# The Bethe range as an exponential integral

An electron that loses energy continuously at the Bethe rate covers a definite path length between its initial energy and a chosen cut-off. That length is a difference of two exponential integrals. We derive it first by treating energy as the variable of integration, and then by following a family of integrals along the track. At each prompt marked **Predict**, write down an answer before reading on.

## 1. Premises and notation

**Premise 1: continuous slowing down.** The kinetic energy $E$ is a differentiable function of the path length $s$, which is measured along the trajectory. The electron starts with $E(0)=E_0$.

**Premise 2: the stopping law.** Over the whole energy interval considered, the loss per unit path has the non-relativistic Bethe form

$$-\frac{dE}{ds}=S(E)=\frac{C}{E}\ln\frac{aE}{J}. \tag{1}$$

Here $J$ is the mean excitation energy of the target, and the numerical constant is $a$ = 1.166. In SI units the prefactor is

$$C=\frac{nq^4}{8\pi\varepsilon_0^2}, \tag{2}$$

where $n$ is the number of target electrons per unit volume, $q$ the elementary charge and $\varepsilon_0$ the vacuum permittivity. The dimension of $C$ is energy squared per length.

**Premise 3: a homogeneous target.** The positive quantities $C$ and $J$ are constant along the track.

**Premise 4: the cut-off.** We follow the electron down to an energy $E_c$ with $J/a<E_c<E_0$. The path length at which it reaches $E_c$ is the range $R$.

For $u>0$ the exponential integral is defined as a principal value, with a symmetric gap around the pole:

$$\operatorname{Ei}(u)=\lim_{\delta\to0^+}\left[\int_{-\infty}^{-\delta}\frac{e^t}{t}\,dt+\int_{\delta}^{u}\frac{e^t}{t}\,dt\right]. \tag{3}$$

The argument $u$ enters through the upper limit of the second integral, so

$$\frac{d}{du}\operatorname{Ei}(u)=\frac{e^u}{u}\qquad(u>0). \tag{4}$$

> **Predict.** Equation (1) contains an energy scale and the constant $C$. What length can you build from the two?

The logarithm vanishes at the energy $J/a$. Dividing the square of this energy by $C$ gives a length. We therefore define

$$x=\frac{aE}{J},\qquad \ell=\frac{J^2}{a^2C}. \tag{5}$$

Write $x_0$ and $x_c$ for the values of $x$ at $E_0$ and $E_c$, and set $L_0=\ln x_0$ and $L_c=\ln x_c$. Premise 4 then reads $1<x_c<x_0$, or equivalently $0<L_c<L_0$.

## 2. First derivation: integrate over energy

### Step 1. Exchange the variables

> **Predict.** Equation (1) describes $E$ as a function of $s$. Which property of $S(E)$ lets you regard $s$ as a function of $E$?

By Premise 4 the logarithm is positive throughout $[E_c,E_0]$. The stopping power is thus continuous and positive there, and $E$ decreases strictly with $s$. The inverse function $s(E)$ exists and has the derivative $ds/dE=-1/S(E)$. Integrating from $E_0$ down to $E_c$, and reversing the limits to absorb the minus sign, gives

$$R=\int_{E_c}^{E_0}\frac{dE}{S(E)}=\frac1C\int_{E_c}^{E_0}\frac{E\,dE}{\ln(aE/J)}. \tag{6}$$

### Step 2. Choose a substitution

> **Predict.** You want an integrand of the form $e^u/u$. The denominator suggests taking $u$ proportional to $\ln(aE/J)$. Which factor of proportionality turns the numerator into $e^u$?

The numerator $E\,dE$ is half the differential of $E^2$, so $e^u$ should be proportional to $E^2$. This fixes the factor at 2:

$$u=2\ln\frac{aE}{J},\qquad E=\frac{J}{a}\,e^{u/2},\qquad dE=\frac{J}{2a}\,e^{u/2}\,du.$$

The numerator and the denominator of (6) become

$$E\,dE=\frac{J^2}{2a^2}\,e^u\,du,\qquad \ln\frac{aE}{J}=\frac u2.$$

> **Predict.** Does a factor of 2 survive in front of the integral?

None survives, because the factor $1/2$ in the numerator cancels the one in the denominator. With the limits $u_c=2L_c$ and $u_0=2L_0$,

$$R=\frac{J^2}{a^2C}\int_{u_c}^{u_0}\frac{e^u}{u}\,du. \tag{7}$$

### Step 3. Evaluate the integral

> **Predict.** Does the pole at $u=0$ lie between the limits?

Both limits are positive, so the pole lies outside the interval. By (4), $\operatorname{Ei}$ is an antiderivative of the integrand on the whole interval, and the fundamental theorem of calculus gives

$$\boxed{R=\frac{J^2}{a^2C}\left\{\operatorname{Ei}\!\left[2\ln\frac{aE_0}{J}\right]-\operatorname{Ei}\!\left[2\ln\frac{aE_c}{J}\right]\right\}} \tag{8}$$

Since $\operatorname{Ei}$ increases on the positive axis and $u_0>u_c$, this length is positive.

## 3. Second derivation: moments along the track

This route keeps $s$ as the independent variable and uses none of equations (6) to (8). The range is one member of a family of integrals, and we find the family from a differential equation in its parameter.

### Step 1. Show that the track is finite

Multiply (1) by $a/J$ and substitute $E=Jx/a$. With the definitions (5), the stopping law becomes

$$\frac{dx}{ds}=-\frac{\ln x}{\ell\,x}. \tag{9}$$

> **Predict.** Which power of $x$ changes at a rate proportional to $\ln x$, with no other dependence on $x$?

It is the square, since multiplying (9) by $2x$ gives

$$\frac{d(x^2)}{ds}=-\frac{2}{\ell}\ln x.$$

As long as $x\ge x_c$, the square falls at a rate of at least $2L_c/\ell$, which is positive. The electron therefore reaches $x_c$ after a finite path $R$. Integration along that path gives

$$x_0^2-x_c^2=\frac{2}{\ell}\int_0^R\ln x(s)\,ds. \tag{10}$$

Between the end points, $L_c<\ln x<L_0$. Using this in (10), together with $\ell x^2=E^2/C$, brackets the range:

$$\frac{E_0^2-E_c^2}{2CL_0}<R<\frac{E_0^2-E_c^2}{2CL_c}. \tag{11}$$

### Step 2. Define a family of moments

For real $p$, define

$$M(p)=\int_0^R x(s)^{\,p-2}\,ds. \tag{12}$$

> **Predict.** Which value of $p$ gives the range? What new factor appears in the integrand when you differentiate with respect to $p$?

At $p=2$ the integrand is 1, so $M(2)=R$. Differentiation brings down a factor $\ln x$. The integrand and its $p$-derivative are continuous, and the interval is finite and independent of $p$, so Leibniz's rule applies:

$$M'(p)=\int_0^R x^{\,p-2}\ln x\,ds. \tag{13}$$

### Step 3. Recognise a total derivative

> **Predict.** Use (9) to differentiate $x^p$ along the track, and compare the outcome with the integrand of (13).

The chain rule gives

$$\frac{d(x^p)}{ds}=p\,x^{\,p-1}\left(-\frac{\ln x}{\ell\,x}\right)=-\frac{p}{\ell}\,x^{\,p-2}\ln x.$$

For $p\ne0$ the integrand of (13) is therefore $-\ell/p$ times the derivative of $x^p$. Its integral is fixed by the two ends of the track, whatever the form of $x(s)$ between them:

$$M'(p)=\ell\,\frac{x_0^p-x_c^p}{p}=\ell\,\frac{e^{pL_0}-e^{pL_c}}{p}. \tag{14}$$

At $p=0$ the numerator vanishes as well, and the quotient tends to $L_0-L_c$. Since (13) is continuous in $p$, it follows that $M'(0)=\ell(L_0-L_c)$. Thus $M'$ has no singularity on the real axis.

### Step 4. Fix the constant of integration

> **Predict.** To integrate (14) you need one known value of $M$. In which limit of $p$ can you find it without knowing $R$?

Take $p\to-\infty$. For $p<2$ the power $x^{p-2}$ decreases with $x$, so its largest value on the track is at the cut-off. Hence

$$0<M(p)\le R\,x_c^{\,p-2}.$$

The range is finite by Step 1, and $x_c>1$ by Premise 4, so the right-hand side tends to zero. With $M(-\infty)=0$, and with $r$ as the variable of integration, (14) gives

$$M(p)=\ell\int_{-\infty}^{p}\frac{e^{rL_0}-e^{rL_c}}{r}\,dr. \tag{15}$$

### Step 5. Separate the two terms

> **Predict.** For $p>0$ the interval in (15) contains $r=0$, where each term taken alone has a pole. How can you separate the terms without changing the integral?

Remove the symmetric interval $(-\delta,\delta)$, with $0<\delta<p$. The combined integrand is bounded near zero, so the part removed vanishes as $\delta\to0$. On what remains, each term can be integrated separately. For either $L=L_0$ or $L=L_c$, put $t=rL$. Because $L>0$, the limits keep their order:

$$\left(\int_{-\infty}^{-\delta}+\int_{\delta}^{p}\right)\frac{e^{rL}}{r}\,dr=\left(\int_{-\infty}^{-\delta L}+\int_{\delta L}^{pL}\right)\frac{e^{t}}{t}\,dt.$$

The gap is still symmetric, so by definition (3) the right-hand side tends to $\operatorname{Ei}(pL)$. For every $p>0$, therefore,

$$M(p)=\ell\left[\operatorname{Ei}(pL_0)-\operatorname{Ei}(pL_c)\right]. \tag{16}$$

Setting $p=2$ gives

$$R=\ell\left[\operatorname{Ei}(2L_0)-\operatorname{Ei}(2L_c)\right],$$

which is (8) once $\ell$, $L_0$ and $L_c$ are written out.

## 4. What each route assumes

> **Predict.** Both routes need $E_c>J/a$. Find the steps in each that use this condition.

Both routes rest on Premises 1 to 4, but they use them in different ways.

| Ingredient | Integration over energy | Moments along the track |
|---|---|---|
| Independent variable | $E$, then $u$ | $s$, then $p$ |
| Use of $E_c>J/a$ | Makes $E(s)$ invertible and keeps the pole outside (7) | Makes the track finite, gives $M(-\infty)=0$ and keeps the limits in order in Step 5 |
| Use of constant $C$ and $J$ | Makes $S$ a function of $E$ alone and takes $\ell$ outside (7) | Makes the integrand of (13) a total derivative |
| Tools of calculus | Inverse function theorem and substitution | Leibniz's rule and a limit in the parameter |
| Property of $\operatorname{Ei}$ | Its derivative (4) on the positive axis | Its principal-value definition (3) |

**The first route** obtains $R=\int dE/S$ for any continuous positive stopping power that depends on energy alone. The Bethe form is needed afterwards, to turn that integral into (7). A constant added to $\operatorname{Ei}$ would cancel in (8), so this route makes no use of the way the pole is treated in (3).

**The second route** never inverts $E(s)$, but it needs the form of the law from the start. Differentiating the moment produces one factor of $\ln x$, and the stopping law contains one factor of $\ln x$ multiplied by a power of $x$. That match reduces (13) to end-point values. In return, the route delivers all the moments (16) together.

Since the physical premises are shared, the agreement of the two routes checks the mathematics and leaves (1) as a premise. Neither route uses the direction of motion. The displacement of the electron is the integral of a unit tangent vector over $s$, so its magnitude is at most $R$. Equation (8) is thus a path length, and an upper bound on the depth below the entry point at which the electron reaches $E_c$.

## 5. A silicon-like model substrate

Take electrons of initial energy 30 keV and a cut-off of 1 keV. The model target has $Z$ = 14 electrons per atom, as silicon does, an assumed atom density of 5 × 10²² cm⁻³ and an assumed mean excitation energy $J$ = 170 eV. The results below belong to this model.

The electron density $n$ is $Z$ times the atom density, or 7.00 × 10²³ cm⁻³. Equations (2) and (5) then give $C$ = 9120 eV²/nm and $\ell$ = 2.33 nm. The logarithm vanishes at $J/a$ = 146 eV, which lies below the cut-off, so Premise 4 is met.

The logarithms at the two ends are $L_0$ = 5.327 and $L_c$ = 1.926. Before any exponential integral is evaluated, (11) places the range between 9.25 µm and 25.6 µm.

> **Predict.** Which bound is closer to the range? Use (6) to decide whether high or low energies take up more of the path.

The table follows the electron down in energy. The path covered, $s(E)$, is (8) with $E$ in place of $E_c$, and $u=2\ln(aE/J)$.

| $E$ (keV) | $u$ | $\operatorname{Ei}(u)$ | $s(E)$ (µm) | $S(E)$ (eV/nm) |
|---|---|---|---|---|
| 30 | 10.65 | 4453 | 0 | 1.62 |
| 20 | 9.843 | 2169 | 5.32 | 2.24 |
| 10 | 8.456 | 649.4 | 8.87 | 3.86 |
| 5 | 7.070 | 202.8 | 9.91 | 6.45 |
| 1 | 3.851 | 17.71 | 10.34 | 17.6 |

The range of the model is **$R$ = 10.3 µm**, which is closer to the lower bound. The electron covers 86 % of this path at energies above 10 keV. By (10), the average of $\ln x$ along the path is $(E_0^2-E_c^2)/(2CR)$ = 4.77, nearer to $L_0$ than to $L_c$.

The range (8) is compared with the two bounds (11) as the initial energy varies, for the same model target and a fixed cut-off of 1 keV. The range stays close to the lower bound, which holds the logarithm at its initial value $L_0$, while the upper bound, which holds it at $L_c$, moves away as $E_0$ rises. At 30 keV the lower bound falls short by 10 %, whereas the upper bound is 2.5 times the range.

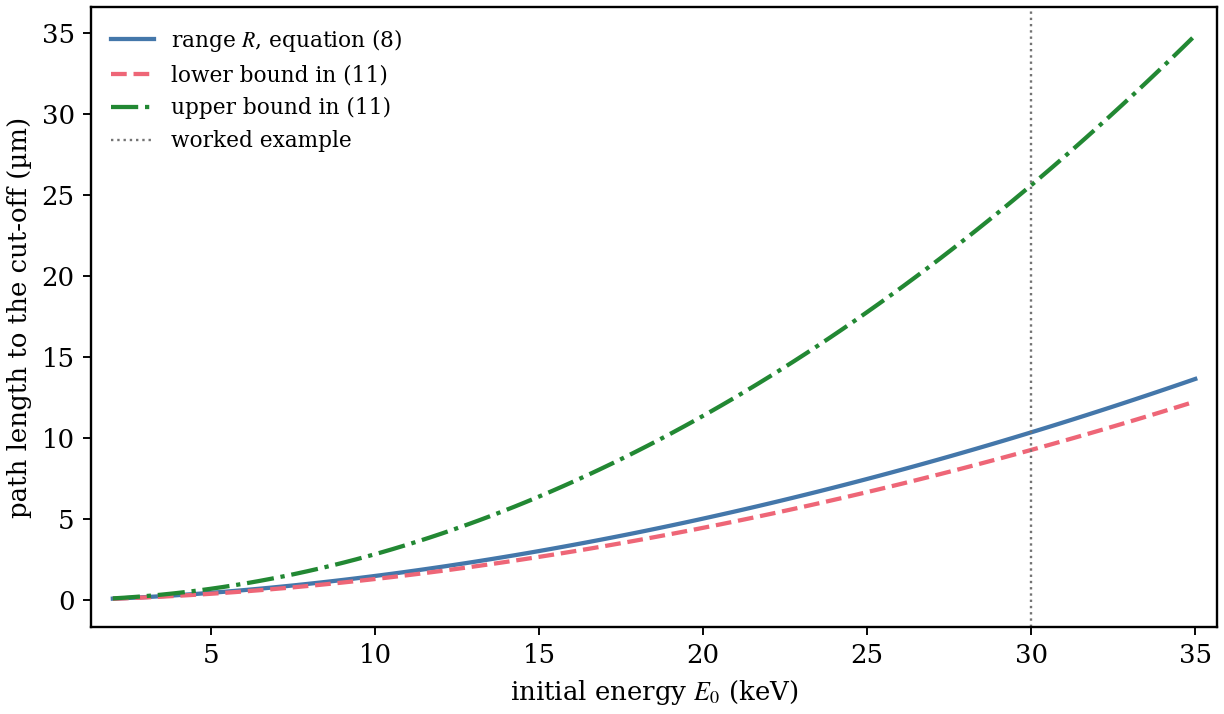

> **Predict.** Halfway along the track, has the electron lost more or less than half of $E_0-E_c$?

The stopping power is proportional to $(\ln x)/x$, whose derivative is $(1-\ln x)/x^2$. It therefore has its maximum at $x=e$, which in the model is an energy of 396 eV. The whole track lies above this energy, so the loss per unit path rises as the electron slows, and the first half of the path takes less than half of the loss.

Solving $s(E)=R/2$ gives $E$ = 20.3 keV. The first half of the path accounts for 33 % of the energy lost between $E_0$ and $E_c$.

## 6. Three questions to finish

### How much does the cut-off matter?

> **Predict.** The cut-off is lowered from 1 keV to 0.5 keV. Does the added path depend on $E_0$?

The new cut-off still exceeds $J/a$, so (8) applies to both ranges. The term containing $E_0$ cancels in their difference, and the added path is independent of the initial energy. In the model it is 25.2 nm, or 0.24 % of $R$.

### Can the cut-off be lowered to $J/a$?

> **Predict.** The stopping power tends to zero as $E$ approaches $J/a$. Does the range tend to a finite limit?

Expand the integrand of (7) as

$$\frac{e^u}{u}=\frac1u+\sum_{k=1}^{\infty}\frac{u^{k-1}}{k!}.$$

The series converges uniformly on $[u_c,u_0]$, so it can be integrated term by term:

$$R=\ell\left[\ln\frac{u_0}{u_c}+\sum_{k=1}^{\infty}\frac{u_0^k-u_c^k}{k\,k!}\right]. \tag{17}$$

As $E_c\to J/a$ from above, $u_c\to0$. The sum stays finite, while the logarithm grows without bound. An electron obeying (1) does not reach $J/a$ in any finite path, which is why the inequality in Premise 4 is strict.

### How long does the slowing down take?

> **Predict.** Take the non-relativistic speed $v=\sqrt{2E/m}$, with $m$ the electron mass. Which moment $M(p)$ gives the time $\tau=\int_0^R ds/v$?

In terms of $x$, the speed is $v=\sqrt{2J/(am)}\;x^{1/2}$. The integrand is proportional to $x^{-1/2}$, so $p-2=-1/2$ and $p=3/2$. Equation (16) gives

$$\tau=\ell\,\sqrt{\frac{am}{2J}}\left[\operatorname{Ei}\!\left(\tfrac32L_0\right)-\operatorname{Ei}\!\left(\tfrac32L_c\right)\right]. \tag{18}$$

With this speed law, the electron in the model substrate slows from 30 keV to 1 keV in 139 fs, over a path of 10.3 µm.